**Result under comment.** A gas gap of height $h$ lies between an inert roof and a wafer whose holes expose polysilicon over an area fraction $f$. The etchant has diffusion coefficient $D$, mean thermal speed $v$ and density $n$. A molecule that enters a hole mouth is consumed with probability $s$. A long strip of such holes, $-W\le x\le W$, has fixed etchant density at both edges. Then

$$l=\sqrt{\frac{4Dh}{fsv}},\qquad \frac{R(x)}{R_{\rm edge}}=\frac{\cosh(x/l)}{\cosh(W/l)} .$$

Premises: steady state, etchant dilute in a carrier gas at rest, etch rate $R$ per hole proportional to $svn/4$, inert surface between holes, and constant $f$, $s$, $D$.

**Beside "4".** A Maxwellian gas sends $nv/4$ molecules per area and time onto a surface. Loss per wafer area is therefore $kn$ with $k=fsv/4$. If $n$ is uniform across the gap, lateral diffusion carries $-Dh\,n'$ per unit strip length, and the balance is

$$Dh\,n''=kn,\qquad l^2=\frac{Dh}{k}.$$

Symmetry about $x=0$ selects $\cosh(x/l)$, and the edge density fixes its amplitude.

**Beside "length".** The quantities $D$, $h$, $v$ contain two dimensions, length and time, so dimensional analysis gives $l/h=\Phi(vh/D,f,s)$. The flux law merges $f$, $s$, $v$ into $k$, which leaves one group:

$$B=\frac{kh}{D}=\frac{fsvh}{4D},\qquad \frac lh=\Phi(B).$$

The uniform-gap balance contains $D$ and $h$ as the product $Dh$, and this forces $\Phi\propto B^{-1/2}$; the balance itself sets the factor to 1. The strip adds a second group,

$$u=\frac Wl,\qquad u^2=\frac{fsvW^2}{4Dh}.$$

**Beside "cosh", at the centre.** The two limits of $R(0)/R_{\rm edge}=1/\cosh u$ are

$$1-\frac{u^2}{2}+\dots\quad(u\ll1),\qquad 2e^{-u}\left(1-e^{-2u}+\dots\right)\quad(u\gg1).$$

The small-$u$ deficit is $fsvW^2/(8Dh)$: linear in $f$, $s$, $v$, inverse in $D$ and $h$, quadratic in $W$.

In position, $|x|\ll l$ gives the parabola $R(x)/R(0)=1+x^2/(2l^2)$. At distance $d=W-x$ from one edge of a wide strip, $R/R_{\rm edge}=e^{-d/l}$. For $d\gg l$ and $W-d\gg l$ the leading relative correction is $e^{-2(W-d)/l}$, from the opposite edge.

**Beside "cosh", for the whole strip.** The mean over the strip is

$$\frac{\bar R}{R_{\rm edge}}=\frac{\tanh u}{u}\simeq 1-\frac{u^2}{3}\ \ (u\ll1),\qquad \simeq\frac1u\left(1-2e^{-2u}\right)\ \ (u\gg1).$$

The leading forms $1$ and $1/u$ meet at $u=1$, which defines the crossover. Consumption per unit length of one edge is $k\,n_{\rm edge}\,l\tanh u$. It tends to $kWn_{\rm edge}$ for a narrow strip and to $\tfrac12 n_{\rm edge}\sqrt{Dhfsv}$ for a wide one. Doubling $f$ thus doubles consumption in the first limit and multiplies it by $\sqrt2$ in the second.

**Beside "s".** Since $u\propto\sqrt s$, at fixed edge density

$$\frac{\partial\ln\bar R}{\partial\ln s}=\frac12+\frac{u}{\sinh 2u},\qquad \frac{\partial\ln R(0)}{\partial\ln s}=1-\frac{u\tanh u}{2}.$$

The first exponent falls from 1 to $1/2$. If $s\propto e^{-E/k_BT}$, the contribution of $s$ to the apparent activation energy of $\bar R$ falls from $E$ to $E/2$. The second exponent changes sign at $u\tanh u=2$, or $u=$ 2.07. Beyond that point a more reactive surface etches more slowly at the centre, because depletion outweighs the gain in $s$.

**Beside "shallow".** Keep the vertical coordinate $z$, with $D\,\partial_z n=kn$ at the wafer, $z=0$, and $\partial_z n=0$ at the roof, $z=h$. The separated solutions are

$$\cos\!\left[q\left(1-\frac zh\right)\right]\cosh\frac{qx}{h},\qquad q\tan q=B.$$

The smallest root $q_0$ sets the length $l_B=h/q_0$. Expanding $q\tan q=q^2+q^4/3+\dots$ gives $q_0^2=B-B^2/3+\dots$, while near $q=\pi/2$ one finds $q_0=\frac{\pi}{2}(1-1/B+\dots)$. Hence

$$l_B=l\left(1+\frac B6+\dots\right)\ (B\ll1),\qquad l_B=h\,\frac{2}{\pi}\left(1+\frac1B+\dots\right)\ (B\gg1).$$

The leading forms meet at $B=\pi^2/4$, or $h=\pi^2D/(fsv)$. Well below this height the length grows as $\sqrt h$, well above it as $h$.

**Beside "fixed edge density".** Let the edge density be uniform in $z$. Projection on the modes gives each one the amplitude at the wafer

$$A(q)=\frac{2\sin 2q}{2q+\sin 2q},\qquad A(q_0)=1-\frac B3+\dots$$

The higher roots obey $q_j>j\pi$, so their modes decay from the edge over less than $h/(j\pi)$. For $W\gg h$ the lowest mode remains at the centre. Combining its amplitude with the corrected length gives

$$\frac{R(0)}{R_{\rm edge}}=\frac{1}{\cosh u}\left[1+\frac B6\,(u\tanh u-2)+\dots\right]$$

at fixed $u$. The vertical density drop lowers the centre rate; the longer decay length raises it.

**Beside "v/4".** Absorption distorts the Maxwellian. With an angular distribution linear in the direction cosine, a net flux $J$ towards the wafer makes the arriving flux $nv/4+J/2$. If the hole pitch is small against the mean free path $\lambda$, the wafer absorbs a fraction $fs$ of it, so

$$J=\frac{fsvn/4}{1-fs/2},\qquad l\to l\left(1-\frac{fs}{4}+\dots\right).$$

Define $\lambda$ by $D=\lambda v/3$. Then $l^2=\frac{4}{3}\,\lambda h/(fs)$, and $v$ drops out at fixed $\lambda$. Also $fs=\frac{4}{3}\,\lambda B/h$, so this correction has $2\lambda/h$ times the magnitude of the gap correction $B/6$.

**Beside "D".** At fixed temperature and composition, Chapman–Enskog theory for a dilute gas gives $D\propto1/P$ with total pressure $P$. Thus $l\propto P^{-1/2}$, while $u^2$ and $B$ both grow as $P$. The diffusion premise $\lambda\ll h$ bounds the low-pressure side.

**Numbers for a dense release-hole array.** The model has holes of diameter 2 µm on a square pitch of 4 µm, a gap of 2 mm, a half-width of 10 mm and a temperature of 300 K. Assumed parameters are a molecular mass of 170 amu, $s=$ 0.01 and $D=$ 25 cm²/s. All results belong to this model.

| Quantity | Value |
|---|---|
| Open fraction $f$ | 0.196 |
| Mean speed $v$ | 193 m/s |
| Mean free path $\lambda$ | 38.8 µm |
| Depletion length $l$ | 7.26 mm |
| $u=W/l$ | 1.38 |
| $B$ | 0.0759 |
| Centre rate / edge rate, $1/\cosh u$ | 0.474 |
| Same ratio, lowest mode with vertical gradient | 0.469 |
| Mean rate / edge rate, $\tanh u/u$ | 0.639 |

The second mode contributes 8.56 × 10⁻⁹ of the lowest one at the centre. The ratio of pitch to $\lambda$ is 0.103, and that of $\lambda$ to $h$ is 0.0194.

**Where the crossovers lie.** Each row changes one parameter until $u=1$ and holds the others at the values above; in the last row $D$ follows $P$.

| Parameter | Uniform etching towards | Value at $u=1$ |
|---|---|---|
| $W$ | small $W$ | 7.26 mm |
| $h$ | large $h$ | 3.80 mm |
| $f$ | small $f$ | 0.103 |
| $s$ | small $s$ | 0.00527 |
| $v$ at fixed $D$ | small $v$ | 102 m/s |
| $D$ | large $D$ | 47.4 cm²/s |
| $P$ | small $P$ | 0.527 times the initial $P$ |

The array starts on the depleted side, $u>1$. Its centre rate still rises with $s$, with local exponent 0.394, and in the uniform-gap model peaks at $s=$ 0.0225. The crossover $B=\pi^2/4$ would need $h=$ 65.0 mm. This exceeds $W$, so raising $h$ alone violates $W\gg h$ before $B$ reaches its crossover.

Does a more reactive surface etch this array faster? The plot shows the edge, mean and centre rates of the uniform-gap model against $s$, relative to the edge rate at $s=$ 0.01, with the edge density and $f=$ 0.196, $h=$ 2 mm, $W=$ 10 mm, $D=$ 25 cm²/s and $v=$ 193 m/s held fixed. The edge rate rises in proportion to $s$ and the mean rises ever less steeply, while the centre rate peaks at $s=$ 0.0225 and then falls.

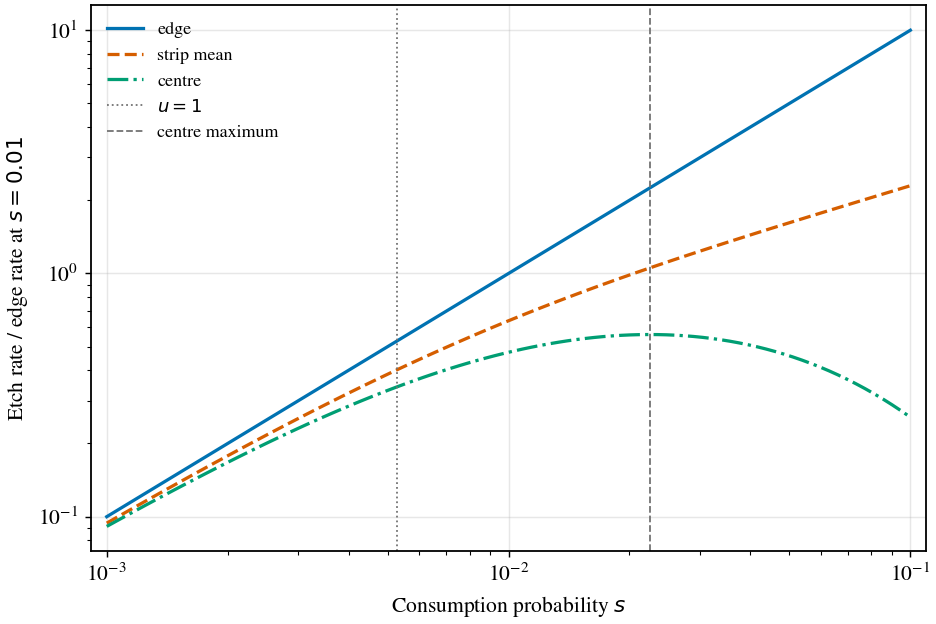

